**Pressure and time at fixed exposure: HF modification of Al₂O₃**

HF modifies a planar Al₂O₃ crystal through the growing AlF₃ layer:

Al₂O₃ + 6 HF → 2 AlF₃ + 3 H₂O.

Let h be the depth of oxide consumed, with h = 0 at t = 0, and let rh be the fluoride thickness. The premises are:

- Temperature and gas pressure P are constant during the exposure.
- The fluoride surface is in equilibrium with the gas, with dissolved HF concentration c_s = c₀(P/P₀)ⁿ.
- HF has a constant diffusivity D, a quasi-steady linear profile and zero concentration at the reacting interface.
- Water leaves without affecting HF transport.

Molecular dissolution in the dilute limit gives n = 1 (Henry's law).

**Question**

The reference exposure is P₀ = 100 Pa for t₀ = 10 s. How does h respond to these changes?

A. P is raised fourfold at fixed t, with molecular HF.
B. P is raised fourfold at fixed exposure E = Pt, with molecular HF.
C. As B, but HF dissolves dissociatively.
D. As C, but P is lowered fourfold.

For C and D, the dissolved H and F are dilute and equal in concentration. Mass action, c_H c_F ∝ P, then gives n = 1/2, where c_s counts H–F pairs. The pairs have the same D, and the same c₀ at P₀, as molecular HF.

**Reasoning**

The flux is proportional to c_s/h, so h² is proportional to c_s t.

In A, c_s rises fourfold and t is unchanged: h doubles. In B, c_s rises fourfold while t falls fourfold: h is unchanged. In C, c_s only doubles while t falls fourfold: h² halves, so h decreases. In D, c_s halves while t rises fourfold: h² doubles, so h increases.

**Calculation**

With N the number of HF molecules needed per volume of oxide, the interface balance is

N dh/dt = D c_s/(rh).

Integration from h = 0 gives

h = [2D c₀(P/P₀)ⁿ t/(rN)]^(1/2).

Substituting t = E/P,

h = [2D c₀E/(rN P₀ⁿ)]^(1/2) P^((n−1)/2).

Hence (∂ ln h/∂ ln P) at fixed E is (n − 1)/2. It vanishes only for n = 1.

Substituting t = E/P gives the depths plotted here against P, relative to the depth h₀ of the reference exposure, with E held at P₀t₀ = 1000 Pa s. For molecular HF the line is flat. For dissociative dissolution h/h₀ falls from 1.41 at 25 Pa to 0.707 at 400 Pa, and the two curves cross at P₀.

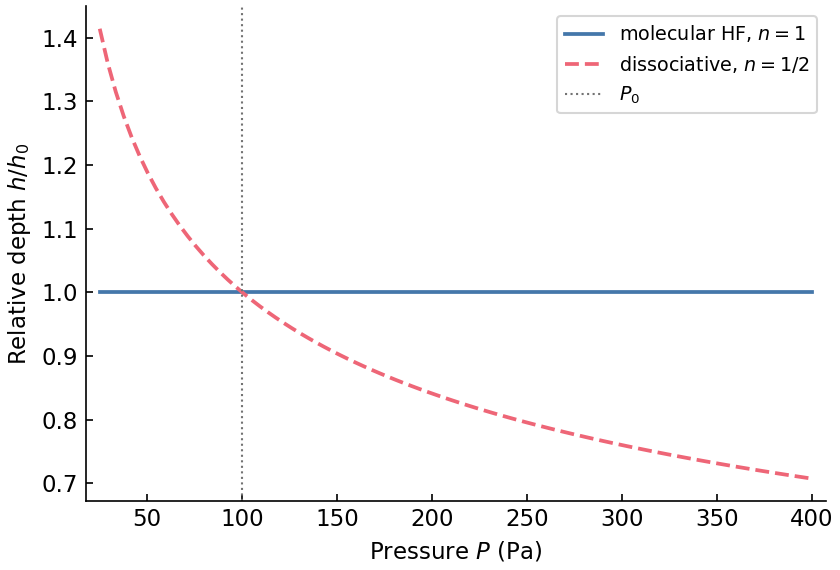

The model crystal is corundum with a = 4.7589 Å and c = 12.991 Å (compiled values, Lallet 2009). Its hexagonal cell has volume V = (√3/2)a²c and holds 6 formula units, so N = 6·6/V = 1.41 × 10²³ cm⁻³. The assumed parameters are D = 5 × 10⁻¹² cm²/s, c₀ = 10²⁰ cm⁻³ and r = 2.

| Case | P (Pa) | t (s) | h (nm) | h/h₀ |
|---|---|---|---|---|
| Reference | 100 | 10 | 1.88 | 1 |
| A | 400 | 10 | 3.76 | 2 |
| B | 400 | 2.50 | 1.88 | 1 |
| C | 400 | 2.50 | 1.33 | 0.707 |
| D | 25 | 40 | 2.66 | 1.41 |

The linear profile stores c_s rh/2 HF per area, against Nh consumed. The ratio rc_s/(2N) is at most 0.0028 in these cases, consistent with the quasi-steady premise.

To recover the reference depth in C, c_s t must return to c₀t₀. Since c_s has doubled, the time must be t₀/2 = 5 s, which is twice the reference exposure. Under these premises, E alone fixes the depth for molecular HF; for dissociative dissolution, P^(1/2) t does.